Proper and improper piezoelectric constants in wurtzite

Axis 3 lies along +c, the direction from a cation to the nitrogen atom bonded to it along the c axis. The crystal is insulating and its macroscopic electric field is zero. Strains are homogeneous and purely normal: lengths along axes 1, 2 and 3 are multiplied by 1 + ε1, 1 + ε2 and 1 + ε3, without shear or rotation, and the atoms relax inside the cell. The elementary charge is q > 0. A is the basal area of the primitive cell, and A0 is its value at zero strain. All piezoelectric constants are derivatives at zero strain.

Two constants are defined for each strain component j = 1, 3:

• The improper constant e3j = ∂P3/∂εj is the change of the formal polarisation P3.
• The proper constant ẽ3j is the charge displaced along +c, per unit strain and per unit undeformed area, through a basal surface that deforms with the lattice.

Problem 1. The branches of the formal polarisation

The primitive cell has two basal vectors of length a at 120° and a third vector of length c along axis 3. Its charges are the ions and the centres of the occupied Wannier functions, each of which carries −q. Charge Qn sits at height ζn c. Express P3 through the numbers ζn and find the values that it can take.

Solution. The basal area is A = a² sin 120° = (√3/2)a², and the cell volume is Ω = Ac. The formal polarisation is the dipole moment of the cell divided by its volume:

P3 = (1/Ω) Σn Qn ζn c = p/A, with p = Σn Qn ζn.

The length c has cancelled, and p is a charge. Since the cell is neutral, a shift of the origin leaves p unchanged.

The same crystal is described if a charge is replaced by its periodic image one cell higher. This raises ζn by 1 and p by Qn. Every Qn is an integer multiple of q, and a Wannier centre changes p by a single q, so the possible values are

P3(m) = P3 + mq/A, m an integer.

Each m labels a branch. Along a continuous deformation a branch is followed by keeping m fixed.

Problem 2. Charge through a surface that moves with the lattice

Show that ẽ3j = (1/A0) ∂(A P3)/∂εj.

Solution. A basal surface that deforms with the lattice keeps its reduced height ζ. By the King-Smith–Vanderbilt theorem, the charge displaced in a slow change of an insulator at zero field can be counted by moving the ions and Wannier centres as point charges.

Let charge Qn move from ζn to ζn + dζn with dζn > 0. It crosses the surfaces whose reduced heights lie between these two values. Averaged over all surface heights in one period, the transferred charge is Qn dζn. A negative dζn gives the same expression with the opposite direction of transfer. The sum over the cell is

Σn Qn dζn = dp = d(A P3).

This is the charge per basal cell. Division by A0 dεj gives the stated formula.

The charge is also the one delivered to an external circuit. Take a film between short-circuited electrodes that deform with it, and enclose one electrode by a surface that cuts through the film. The macroscopic field vanishes in the film and in the electrode, so by Gauss's law the enclosed charge stays zero. Whatever enters through the film must leave through the wire.

Problem 3. The relation between the constants

Find ẽ31 − e31 and ẽ33 − e33, and determine how each constant depends on the branch.

Solution. The product rule applied to the result of Problem 2 gives

ẽ3j = ∂P3/∂εj + (P3/A0) ∂A/∂εj.

Under normal strain the basal area is A = A0(1 + ε1)(1 + ε2). Hence ∂A/∂ε1 = A0 and ∂A/∂ε3 = 0 at zero strain, and

e31 = ẽ31 − P3,
e33 = ẽ33.

Here P3 is the formal polarisation of the unstrained crystal on the chosen branch.

A change of branch replaces p by p + mq. The added term is constant, so ∂p/∂εj is unchanged and both proper constants are independent of the branch. The improper constant e31 changes by −mq/A0, which is minus the change of P3. The improper constant e33 does not change.

Problem 4. A model with explicit ions

Place point ions of charge +3q at heights 0 and c/2, and ions of charge −3q at heights uc and (u + 1/2)c. Under strain let u = u0 + g1(ε1 + ε2) + g3ε3. Calculate all four constants, and find the branch on which the layered crystal with u = 1/2 has zero polarisation.

Solution. The sum over the four ions is

p = 3q[0 + 1/2 − u − (u + 1/2)] = −6qu.

With the branch integer included, P3 = (m − 6u)q/A. Differentiation of p gives the proper constants:

ẽ31 = −6qg1/A0, ẽ33 = −6qg3/A0.

Differentiation of P3 gives the improper ones:

e31 = −6qg1/A0 − (m − 6u0)q/A0, e33 = −6qg3/A0.

The last term of e31 is −P3, in agreement with Problem 3.

If g1 = 0, no charge moves relative to the lattice when ε1 is applied. Then ẽ31 = 0, while e31 = −P3: the same p is spread over a larger area.

At u = 1/2 each anion lies in a plane of cations, and the structure has a mirror plane normal to c. Zero polarisation there requires m = 3, so that P3 = 3(1 − 2u)q/A. On this branch P3 is positive for u < 1/2 and changes sign under the reversal u → 1 − u.

Problem 5. A switchable nitride film

A film of Sc0.3Al0.7N is modelled by an averaged periodic wurtzite cell with trivalent cations. The assumed parameters of this model are a = 0.32 nm, P3 = 1.2 C/m², ẽ31 = −0.7 C/m² and ẽ33 = 2.0 C/m². The polarisation is taken on the branch where the layered crystal has P3 = 0. Switching is assumed to pass through that layered structure along an insulating path whose second half mirrors the first.

(a) Find e31 and e33 on this branch, and again on the branch with m lowered by 1.
(b) Find the constants of the reversed state in the same fixed axes.
(c) The film is stretched by ε1 = ε2 = η = 0.5%, and its thickness responds as ε3 = −rη with an assumed r = 1.0. Find, to first order in η, the change of P3 and the charge displaced per undeformed area.
(d) Find the magnitude of the switched charge of the stretched film per deformed area and per undeformed area.

Solution. (a) On the stated branch

e31 = ẽ31 − P3 = −1.90 C/m²,
e33 = ẽ33 = 2.0 C/m².

The spacing of the branches is q/A0 = 1.81 C/m². On the lower branch the polarisation is −0.607 C/m², which gives e31 = −0.0933 C/m². The constants ẽ31, ẽ33 and e33 keep their values. A quoted improper e31 therefore has to be accompanied by the branch of P3.

(b) Reflection in a basal plane turns one polar state into the other. It reverses displaced charge along c and leaves the normal strains unchanged, so ẽ31 and ẽ33 change sign. On the mirror-symmetric branch P3 changes sign too. Hence

e31(reversed) = −ẽ31 + P3 = −e31 = 1.90 C/m²,
e33(reversed) = −e33 = −2 C/m².

(c) Both in-plane strains contribute equally by the symmetry of wurtzite. The change of polarisation contains the improper constants:

ΔP3 = (2e31 − r e33)η = −0.0290 C/m².

The displaced charge per undeformed area contains the proper ones:

Δσ = (2ẽ31 − r ẽ33)η = −0.0170 C/m².

Their difference is Δσ − ΔP3 = 2P3η = 0.0120 C/m². It comes from the growth of the basal area by the fraction 2η to first order.

Does the film's response to stretching depend on the chosen branch? The plot shows the first-order changes ΔP3, on the two branches of part (a), and Δσ against η, with r = 1.0 and the film's other parameters held fixed. The two lines for ΔP3 have different slopes, while a single line for Δσ, lying between them, serves both branches.

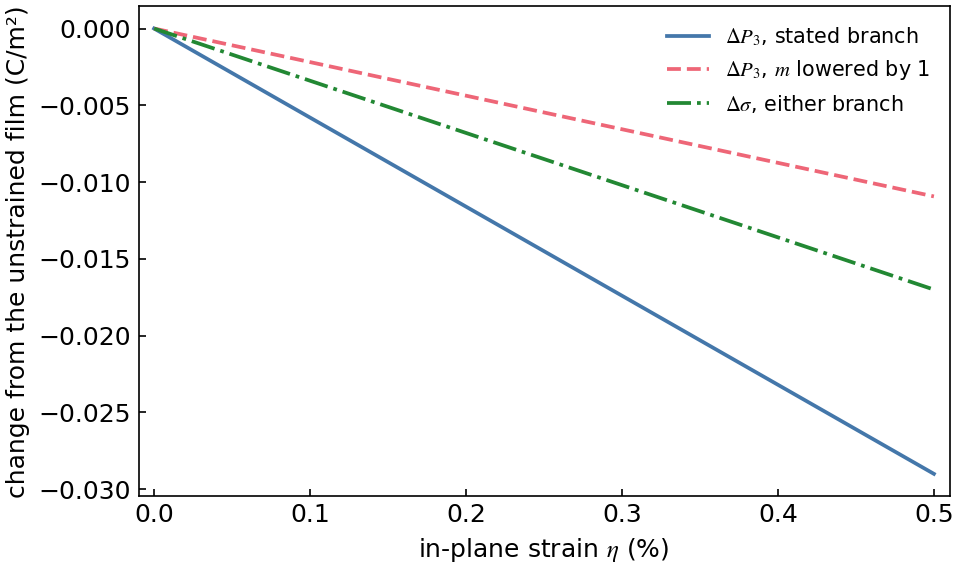

(d) At fixed strain, switching takes p to −p, so a charge of magnitude 2p passes through each basal cell. Per deformed area this is

2p/A = 2(P3 + ΔP3) = 2.34 C/m².

Per undeformed area it is

2p/A0 = 2(P3 + Δσ) = 2.37 C/m².

The improper constants thus give the strain dependence of the switched charge density, and the proper constants give that of the total switched charge of a film with a fixed number of basal cells.